\section*{Turnover criterion for Poole--Frenkel self-heating in NbO$_2$}

\subsection*{Statement}

A two-terminal device carries a current $I>0$ at a voltage $V>0$. Its conducting region has one temperature $T$, and its surroundings are held at $T_0$. The current law and the steady heat balance are
\begin{equation}
I=G_0V\exp\!\left[-\frac{U}{kT}\right],\qquad U=E_a-B\sqrt V ,
\label{law}
\end{equation}
\begin{equation}
T-T_0=R_{\mathrm{th}}\,IV .
\label{heat}
\end{equation}
Here $k$ is the Boltzmann constant, $E_a$ is the zero-field barrier and $U$ is the barrier left at voltage $V$. The constants $G_0$, $B$, $E_a$ and the thermal resistance $R_{\mathrm{th}}$ are positive and independent of $T$ and $V$. The differential resistance $dV/dI$ is taken along the steady curve, so that $T$ changes together with $V$ and $I$.

\textbf{Criterion.} The differential resistance passes through zero, at a maximum of the voltage, when
\begin{equation}
T-T_0=\frac{kT^2}{E_a-B\sqrt V},\qquad T<2T_0 .
\label{crit}
\end{equation}

\textbf{Existence.} Such a point exists if and only if
\begin{equation}
E_a>4kT_0\quad\text{and}\quad
\frac{G_0R_{\mathrm{th}}}{e^{2}\,T_0}\left(\frac{E_a-4kT_0}{B}\right)^{4}>1 .
\label{exist}
\end{equation}
It is then the only one below $2T_0$, and $dV/dI<0$ from there up to and including $T=2T_0$.

Equations \eqref{law} and \eqref{heat} are smooth in $T$ and $V$ and contain no change of phase. Negative differential resistance therefore follows from thermally activated conduction and linear cooling, without a structural or Mott transition. The problems below prove these statements in turn and apply them to a model of a crystalline NbO$_2$ nanodevice at room temperature.

\subsection*{Problem 1. The field term}

An electron of charge $-q$ is bound to a centre of charge $+q$ in a medium of relative permittivity $\varepsilon_r$. A uniform field of magnitude $V/d$ acts across a film of thickness $d$. Show that the field lowers the barrier by $B\sqrt V$, and find $B$.

\textbf{Solution.} The result is
\begin{equation}
B=\sqrt{\frac{q^{3}}{\pi\varepsilon_0\varepsilon_r d}} .
\label{B}
\end{equation}
Let $r$ be the distance from the centre in the direction in which the field pulls the electron. With the zero of energy at the undisturbed band edge, the potential energy is
\begin{equation}
w(r)=-\frac{q^{2}}{4\pi\varepsilon_0\varepsilon_r r}-\frac{qV}{d}\,r .
\end{equation}
Setting $dw/dr=0$ gives
\begin{equation}
r_m^{2}=\frac{q\,d}{4\pi\varepsilon_0\varepsilon_r V} .
\end{equation}
The second derivative of $w$ is negative for all $r>0$, so $r_m$ is the top of the barrier. At $r_m$ the two terms of $w$ are equal, and each is $-qVr_m/d$. Hence
\begin{equation}
-w(r_m)=\frac{2qV r_m}{d}=\sqrt{\frac{q^{3}V}{\pi\varepsilon_0\varepsilon_r d}}=B\sqrt V .
\end{equation}
The top lies below the undisturbed edge by this amount, which proves \eqref{B}. The whole lowering enters the exponent of \eqref{law}; this is the convention used here.

\subsection*{Problem 2. One voltage for each temperature}

Show that the steady curve has exactly one voltage for each $T>T_0$, and give it in closed form.

\textbf{Solution.} Let $W_0$ be the Lambert function, which for $z>0$ is the positive solution of $W_0e^{W_0}=z$. Then
\begin{equation}
V(T)=\left[\frac{4kT}{B}\,W_0(z)\right]^{2},\qquad
z=\frac{B}{4kT}\left(\frac{T-T_0}{G_0R_{\mathrm{th}}}\right)^{1/4}\exp\!\left(\frac{E_a}{4kT}\right).
\label{VT}
\end{equation}
To prove this, insert \eqref{law} into \eqref{heat}:
\begin{equation}
G_0R_{\mathrm{th}}V^{2}\exp\!\left[-\frac{E_a-B\sqrt V}{kT}\right]=T-T_0 .
\label{steady}
\end{equation}
At fixed $T$ the left side rises strictly from zero to infinity as $V$ runs from zero to infinity. It therefore equals $T-T_0$ at exactly one voltage.

Set $y=B\sqrt V/(4kT)$ and take the fourth root of \eqref{steady}. The factor $V^2$ contributes $\sqrt V=4kTy/B$, and the field term contributes $e^{y}$. The equation becomes $ye^{y}=z$, so $y=W_0(z)$, which is \eqref{VT}.

As $T\to T_0$, $z\to0$ and hence $V\to0$. The temperature thus serves as the parameter of the whole curve, which starts at the origin. The current follows from \eqref{heat} as $I=(T-T_0)/(R_{\mathrm{th}}V)$.

\subsection*{Problem 3. The differential resistance}

Express $dV/dI$ on the steady curve, and find where it vanishes.

\textbf{Solution.} Define the dimensionless quantities
\begin{equation}
\theta=\frac{U\,(T-T_0)}{kT^{2}},\qquad b=\frac{B\sqrt V}{2kT} .
\label{theta}
\end{equation}
The result is
\begin{equation}
\frac{dV}{dI}=\frac{V}{I}\;\frac{1-\theta}{1+b+\theta} .
\label{rd}
\end{equation}
For the proof, take the logarithm of \eqref{steady} and differentiate with respect to $T$ along the curve. The term $2\ln V$ gives $2\,d\ln V/dT$. The exponent depends on $V$ and on $T$, and gives $b\,d\ln V/dT+U/(kT^2)$. Therefore
\begin{equation}
(2+b)\frac{d\ln V}{dT}+\frac{U}{kT^{2}}=\frac{1}{T-T_0},
\end{equation}
\begin{equation}
\frac{d\ln V}{dT}=\frac{1-\theta}{(2+b)(T-T_0)} .
\label{dV}
\end{equation}
Equation \eqref{heat} gives $d\ln I/dT=1/(T-T_0)-d\ln V/dT$, so
\begin{equation}
\frac{d\ln I}{dT}=\frac{1+b+\theta}{(2+b)(T-T_0)} .
\label{dI}
\end{equation}
The quotient of \eqref{dV} and \eqref{dI} is \eqref{rd}.

Where $U>0$, both $\theta$ and the denominator of \eqref{rd} are positive. The differential resistance then vanishes exactly at $\theta=1$, which is the equation in \eqref{crit}, and it is negative for $\theta>1$. A point with $\theta=1$ has $U>0$ by \eqref{theta}.

At constant temperature, \eqref{law} gives $d\ln I/d\ln V=1+b>0$. The isothermal law has no negative differential resistance, so the sign change comes from self-heating.

\subsection*{Problem 4. Turnover temperature for a given barrier}

Let $U_*$ be the barrier left at a turnover. Find the turnover temperature $T_*$ below $2T_0$, and the smallest $U_*$ that permits a turnover.

\textbf{Solution.} A turnover requires $U_*\ge4kT_0$. For $U_*>4kT_0$ the temperature below $2T_0$ is
\begin{equation}
T_*=\frac{U_*}{2k}\left[1-\sqrt{1-\frac{4kT_0}{U_*}}\,\right] .
\label{Tstar}
\end{equation}
The condition $\theta=1$ is the quadratic equation
\begin{equation}
kT^{2}-U_*T+U_*T_0=0 .
\end{equation}
Its discriminant $U_*^2-4kT_0U_*$ is non-negative for $U_*\ge4kT_0$, which proves the bound. Equality gives the double root $T=2T_0$.

For $U_*>4kT_0$ the value of the quadratic at $T=2T_0$ is $T_0(4kT_0-U_*)<0$. One root therefore lies below $2T_0$ and the other above it. The smaller root is \eqref{Tstar}. At $T=T_0$ the quadratic equals $kT_0^2>0$, so the smaller root also exceeds $T_0$.

Equation \eqref{Tstar} does not locate the turnover by itself, because $U_*$ contains the turnover voltage. The steady condition \eqref{steady} supplies the missing relation.

\subsection*{Problem 5. Existence, uniqueness and sign}

Combine the criterion with the steady condition. Prove \eqref{exist}, and prove that the turnover below $2T_0$ is a maximum of the voltage.

\textbf{Solution.} The turnover temperature solves $\Lambda(T)=1$, where
\begin{equation}
\Lambda(T)=\frac{G_0R_{\mathrm{th}}}{B^{4}(T-T_0)}
\left[E_a-\frac{kT^{2}}{T-T_0}\right]^{4}\exp\!\left[-\frac{T}{T-T_0}\right]
\label{Lambda}
\end{equation}
and the first bracket must be positive. Indeed, $\theta=1$ means $U=kT^2/(T-T_0)$. This gives
\begin{equation}
\sqrt V=\frac1B\left[E_a-\frac{kT^2}{T-T_0}\right],\qquad \frac{U}{kT}=\frac{T}{T-T_0} .
\label{Vstar}
\end{equation}
Substitution in \eqref{steady} and division by $T-T_0$ give $\Lambda=1$. Conversely, a solution with a positive bracket defines a voltage that satisfies both \eqref{steady} and $\theta=1$.

\emph{Existence and uniqueness.} For $T_0<T<2T_0$,
\begin{equation}
\frac{d}{dT}\,\frac{T^{2}}{T-T_0}=\frac{T(T-2T_0)}{(T-T_0)^{2}}<0 ,
\end{equation}
\begin{equation}
\frac{d}{dT}\ln\frac{e^{-T/(T-T_0)}}{T-T_0}=\frac{2T_0-T}{(T-T_0)^{2}}>0 .
\end{equation}
The first bracket of \eqref{Lambda} therefore increases with $T$ towards its value $E_a-4kT_0$ at $2T_0$. If $E_a\le4kT_0$, it is negative throughout the interval and no turnover exists there.

If $E_a>4kT_0$, the bracket becomes positive at the temperature
\begin{equation}
T_a=\frac{E_a}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E_a}}\,\right]<2T_0 .
\label{Ta}
\end{equation}
Between $T_a$ and $2T_0$ all factors of $\Lambda$ combine to a strictly increasing function that starts from zero. It reaches one below $2T_0$ if and only if $\Lambda(2T_0)>1$, and then exactly once. Evaluating \eqref{Lambda} at $2T_0$ gives the left side of the second inequality in \eqref{exist}.

\emph{Sign.} Differentiate $\ln\theta$ along the curve. At a turnover $dV/dT=0$, so $dU/dT=0$ as well, and
\begin{equation}
\left.\frac{d\theta}{dT}\right|_{T_*}=\frac{1}{T_*-T_0}-\frac{2}{T_*}=\frac{2T_0-T_*}{T_*(T_*-T_0)}>0 .
\label{cross}
\end{equation}
Since $\theta\to0$ as $T\to T_0$, $\theta<1$ holds before $T_*$. After $T_*$, $\theta>1$ holds up to and including $2T_0$, because no second solution of $\theta=1$ lies there. By \eqref{dV} the voltage rises up to $T_*$ and falls beyond it, so $V(T_*)$ is a maximum.

Before $T_*$ the voltage is below its maximum, so $U>U_*>0$. After $T_*$, $\theta>1$ implies $U>0$. The current thus rises with $T$ on both parts by \eqref{dI}, and \eqref{rd} gives $dV/dI>0$ before $T_*$ and $dV/dI<0$ after it.

\subsection*{Problem 6. Holding the negative branch}

Let the conducting region have a constant heat capacity $C>0$, and let the current follow \eqref{law} without delay. Test the stability of a steady point with $U>0$, first at fixed voltage and then at fixed current.

\textbf{Solution.} A point with $\theta>1$ is unstable at fixed voltage and stable at fixed current. Small temperature deviations grow or decay as $e^{\lambda t}$, with
\begin{equation}
\lambda_V=\frac{\theta-1}{R_{\mathrm{th}}C},\qquad
\lambda_I=-\frac{1}{R_{\mathrm{th}}C}\left(1+\frac{\theta}{1+b}\right).
\label{stab}
\end{equation}
The heat equation is
\begin{equation}
C\frac{dT}{dt}=IV-\frac{T-T_0}{R_{\mathrm{th}}} .
\end{equation}
At a steady point $IV=(T-T_0)/R_{\mathrm{th}}$. At fixed $V$, \eqref{law} gives $\partial\ln(IV)/\partial T=U/(kT^2)$. The derivative of the heating power is then $\theta/R_{\mathrm{th}}$, and subtraction of the cooling term gives $\lambda_V$.

At fixed $I$, the differential of \eqref{law} is $0=(1+b)\,d\ln V+U\,dT/(kT^2)$. The derivative of the heating power is therefore $-\theta/[(1+b)R_{\mathrm{th}}]$, which gives $\lambda_I$. The voltage maximum is thus the limit of thermal stability under an ideal voltage source, while an ideal current source holds points on both sides of it.

\subsection*{Problem 7. A model of an NbO$_2$ nanodevice at room temperature}

A model of a crystalline NbO$_2$ nanodevice has surroundings at $T_0=$ 300~K. Its parameters are assumed: barrier $E_a=$ 0.3~eV, relative permittivity $\varepsilon_r=$ 20, film thickness $d=$ 20~nm, conductance prefactor $G_0=$ 0.02~A/V and thermal resistance $R_{\mathrm{th}}=$ 1000~K/mW. Decide whether the voltage turns over, locate the turnover, and give points on both sides of it.

\textbf{Solution.} The voltage turns over at $T_*=$ 363~K, with $V_*=$ 0.998~V and $I_*=$ 0.0632~mA.

Equation \eqref{B} gives $B=$ 0.120~eV\,V$^{-1/2}$. The first condition of \eqref{exist} holds, since $4kT_0=$ 0.103~eV is smaller than $E_a$. The second holds as well, since $\Lambda(2T_0)=$ 65.0 exceeds one. Exactly one turnover therefore lies below $2T_0$.

The numerical root of $\Lambda(T)=1$ is the stated $T_*$, and \eqref{Vstar} gives the stated $V_*$. The barrier left there is $U_*=$ 0.180~eV. The two sides of the criterion agree:
\begin{equation}
T_*-T_0=\frac{kT_*^2}{U_*} .
\end{equation}
Both equal 63.1~K. The current follows from \eqref{heat}.

With the same $E_a$ but without field lowering, the turnover would lie at $T_a=$ 332~K by \eqref{Ta}. The field reduces the barrier, so a larger temperature rise is needed to reach $\theta=1$.

Equations \eqref{VT}, \eqref{heat} and \eqref{rd} give the following points of the steady curve.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $V$ (V) & $I$ (mA) & $\theta$ & $dV/dI$ (V/mA)\\
\hline
320 & 0.912 & 0.0219 & 0.420 & $6.89$\\
363 & 0.998 & 0.0632 & 1 & 0\\
450 & 0.931 & 0.161 & 1.58 & $-0.827$\\
600 & 0.793 & 0.378 & 1.87 & $-0.466$\\
\end{tabular}
\end{center}

From the second row to the last the current rises while the voltage falls. By Problem 6 an ideal current source can hold these points. The numbers belong to the model, because they rest on assumed parameters. The conclusion about the mechanism rests on \eqref{law} and \eqref{heat}: they produce the negative branch with one smooth conduction law, so negative differential resistance alone does not establish a structural or Mott transition in the device.

The steady voltage peaks at $I_*=$ 0.0632 mA and falls at larger currents. The figure shows it against the current for the model device, together with the isothermal law \eqref{law} held at $T=T_0=$ 300 K; all other parameters are those given above and are the same for both curves. Without self-heating the voltage keeps rising with the current.

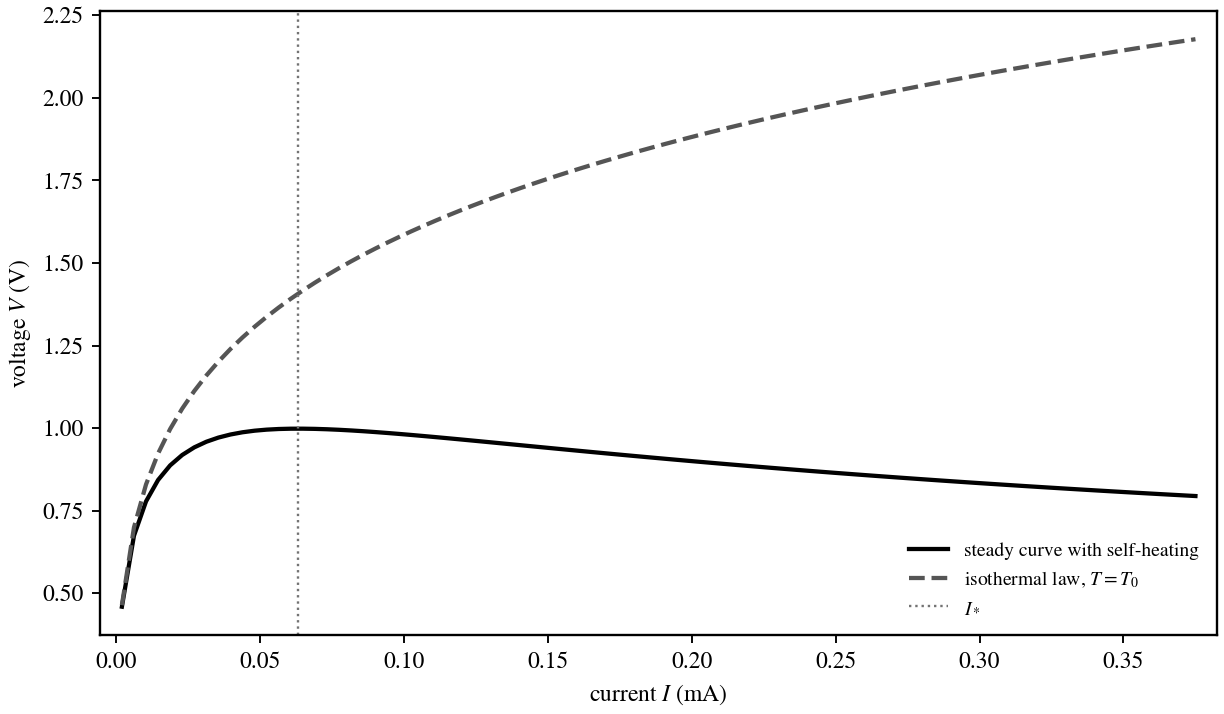

